Dear colleague,

**Problem.** Electrons drift in undissociated O₂ downstream of a remote plasma. The gas has pressure $p$ = 100 Pa, temperature $T_g$ = 300 K and molecular mass $M$ = 32 amu. The distance from the source exit is $x$. The steady residual field has a uniform component $E$ = 30 V/m along $y$, across the duct, and a component $E_x(x)$ along the duct that keeps the net electron flux along $x$ at zero. The electron density $n$ is uniform, and nothing varies along $y$ or $z$.

The model takes an assumed momentum-transfer rate coefficient $K$ = 10⁻⁷ cm³/s, independent of speed, and counts elastic collisions alone. At $x=0$ the electron temperature exceeds its far-downstream value $T_0$ by $\theta_0$, with $k\theta_0$ = 20 meV. Find $kT_0$, the energy relaxation length $\lambda_\varepsilon$, and the excess at $x$ = 5 cm.

**Conventions.** The electron has charge $-e$ with $e>0$ and mass $m$; $k$ is Boltzmann's constant. The collision frequency is $\nu_m=NK$, with $N$ the gas density. I write the velocity distribution as $f_0(v)+\hat{\mathbf v}\cdot\mathbf f_1(v)$, with $f_0$ a Maxwellian at the local $T_e$.

**1. Energy flux.** In steady state, the directional part of the Boltzmann equation gives

$$\mathbf f_1=-\frac1{\nu_m}\left(v\nabla f_0-\frac{e\mathbf E}{m}\frac{\partial f_0}{\partial v}\right).$$

The particle flux is $\boldsymbol\Gamma=\frac13\int v\,\mathbf f_1\,d^3v$, and the energy flux $\mathbf Q$ has the extra weight $mv^2/2$. With $\int v^2f_0\,d^3v=3nkT_e/m$ and $\int v^4f_0\,d^3v=15n(kT_e/m)^2$, and after integrating the field terms by parts,

$$\boldsymbol\Gamma=-\frac{\nabla(nkT_e)+ne\mathbf E}{m\nu_m},$$

$$\mathbf Q=-\frac{5}{2m\nu_m}\left[\nabla\big(n(kT_e)^2\big)+nkT_e\,e\mathbf E\right].$$

Since $\nabla(n(kT_e)^2)=kT_e\nabla(nkT_e)+nkT_e\nabla(kT_e)$, this is

$$\mathbf Q=\tfrac52kT_e\boldsymbol\Gamma-\tfrac52nD_ek\nabla T_e,\qquad D_e=\frac{kT_e}{m\nu_m}.$$

**2. Elastic loss.** Let an electron of velocity $\mathbf v$ meet a molecule of velocity $\mathbf w$ and scatter isotropically in the centre-of-mass frame. Averaged over the scattering angle and the directions of $\mathbf w$, its energy loss is

$$\frac{2mM}{(m+M)^2}\left(\frac{mv^2}{2}-\frac{Mw^2}{2}\right).$$

Because $\nu_m$ does not depend on speed, all pairs carry equal weight. The thermal averages are $\frac32kT_e$ and $\frac32kT_g$. To leading order in $m/M$, the loss rate per electron is therefore $\frac32\delta\nu_mk(T_e-T_g)$ with $\delta=2m/M$.

**3. Energy balance.** In steady state,

$$\nabla\cdot\mathbf Q=-e\mathbf E\cdot\boldsymbol\Gamma-\tfrac32n\delta\nu_mk(T_e-T_g).$$

With $n$ uniform, the condition $\Gamma_x=0$ requires $eE_x=-d(kT_e)/dx$, and this component does no work on the electrons. Across the duct $\Gamma_y=-neE/(m\nu_m)$, so the field heats at the rate $ne^2E^2/(m\nu_m)$. Division by $n$ gives

$$-\frac52\frac{d}{dx}\left(D_ek\frac{dT_e}{dx}\right)=\frac{e^2E^2}{m\nu_m}-\frac32\delta\nu_mk(T_e-T_g).$$

Far downstream the left side vanishes, which fixes the local-field temperature:

$$\tfrac32k(T_0-T_g)=\frac{e^2E^2}{m\delta\nu_m^2}.$$

Now put $T_e=T_0+\theta$ and keep first order in $\theta$. The heating does not depend on $T_e$, so it drops out:

$$\tfrac52D_0\theta''=\tfrac32\delta\nu_m\theta,\qquad D_0=\frac{kT_0}{m\nu_m}.$$

The solution that stays bounded downstream is

$$\theta=\theta_0e^{-x/\lambda_\varepsilon},\qquad \lambda_\varepsilon=\sqrt{\frac{5D_0}{3\delta\nu_m}}.$$

**4. Numbers.** The ideal-gas law gives $N=p/(kT_g)$ = 2.41 × 10²² m⁻³. Then:

- $\nu_m=NK$ = (2.41 × 10²² m⁻³)(1.00 × 10⁻¹³ m³/s) = 2.41 × 10⁹ s⁻¹.
- $\delta=2m/M$ = 3.43 × 10⁻⁵, so $\delta\nu_m$ = 8.28 × 10⁴ s⁻¹.
- $e^2E^2/(m\delta\nu_m^2)$ = 0.792 eV.
- $kT_0=kT_g+\frac23e^2E^2/(m\delta\nu_m^2)$ = 0.0259 eV + 0.528 eV = **0.554 eV**.
- $D_0=kT_0/(m\nu_m)$ = 40.4 m²/s.
- $\lambda_\varepsilon$ = [5(40.4 m²/s)/(3 × 8.28 × 10⁴ s⁻¹)]$^{1/2}$ = 0.0285 m = **2.85 cm**.

At 5 cm the excess is

$k\theta$ = (20 meV) exp(−5 cm / 2.85 cm) = **3.46 meV**.

The expansion parameter at the exit is $\theta_0/T_0$ = 0.0361. These values belong to the elastic model with its assumed $K$.

**5. What sets the length.** Inserting $D_0$ gives

$$\lambda_\varepsilon=\sqrt{\frac{5}{3\delta}}\;\frac{\sqrt{kT_0/m}}{\nu_m}.$$

The second factor is the distance covered at speed $\sqrt{kT_0/m}$ in one collision time, here 0.129 mm. The relaxation length is 220 times longer, because each collision removes a fraction of order $\delta$ of the excess energy. In this elastic model, the electron temperature at 5 cm therefore still carries 17.3 % of the excess set at the source exit.

Compared with the field-free case, the transverse field $E$ = 30 V/m lengthens $\lambda_\varepsilon$ by a factor of 4.63 at 100 Pa, and the two curves draw together as the pressure rises. The plot shows $\lambda_\varepsilon$ against gas pressure for both cases, with $T_g$ = 300 K and $K$ = 10⁻⁷ cm³/s held fixed. At high pressure the field heating fades, $T_0$ approaches $T_g$, and the shorter time between collisions alone sets the decrease.

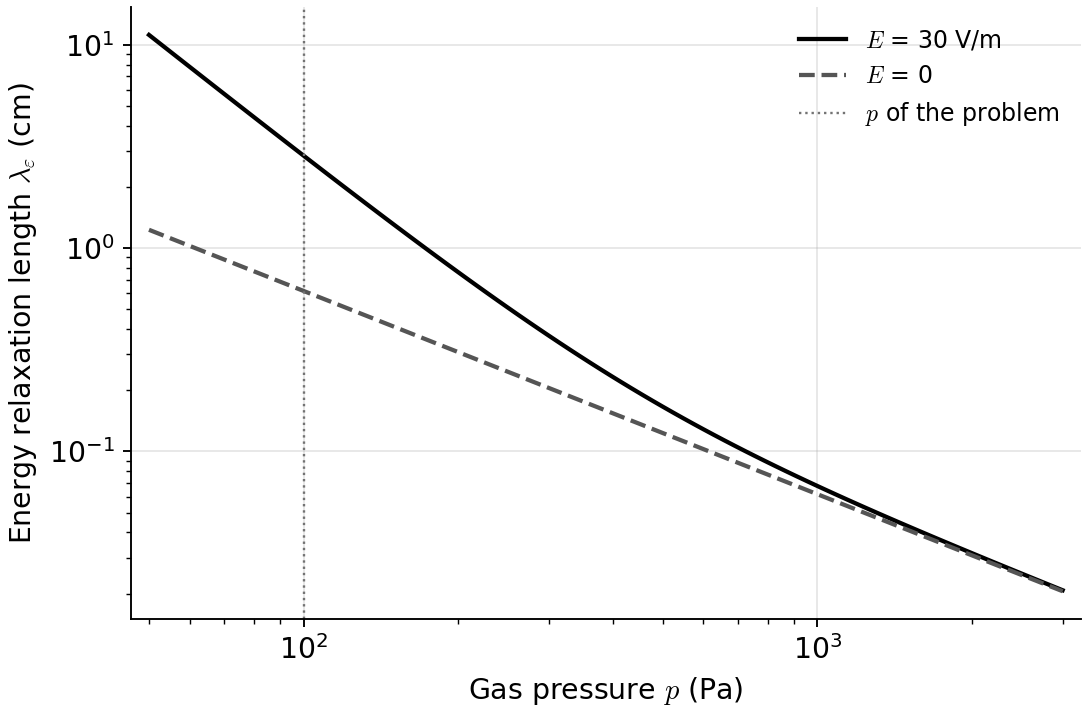

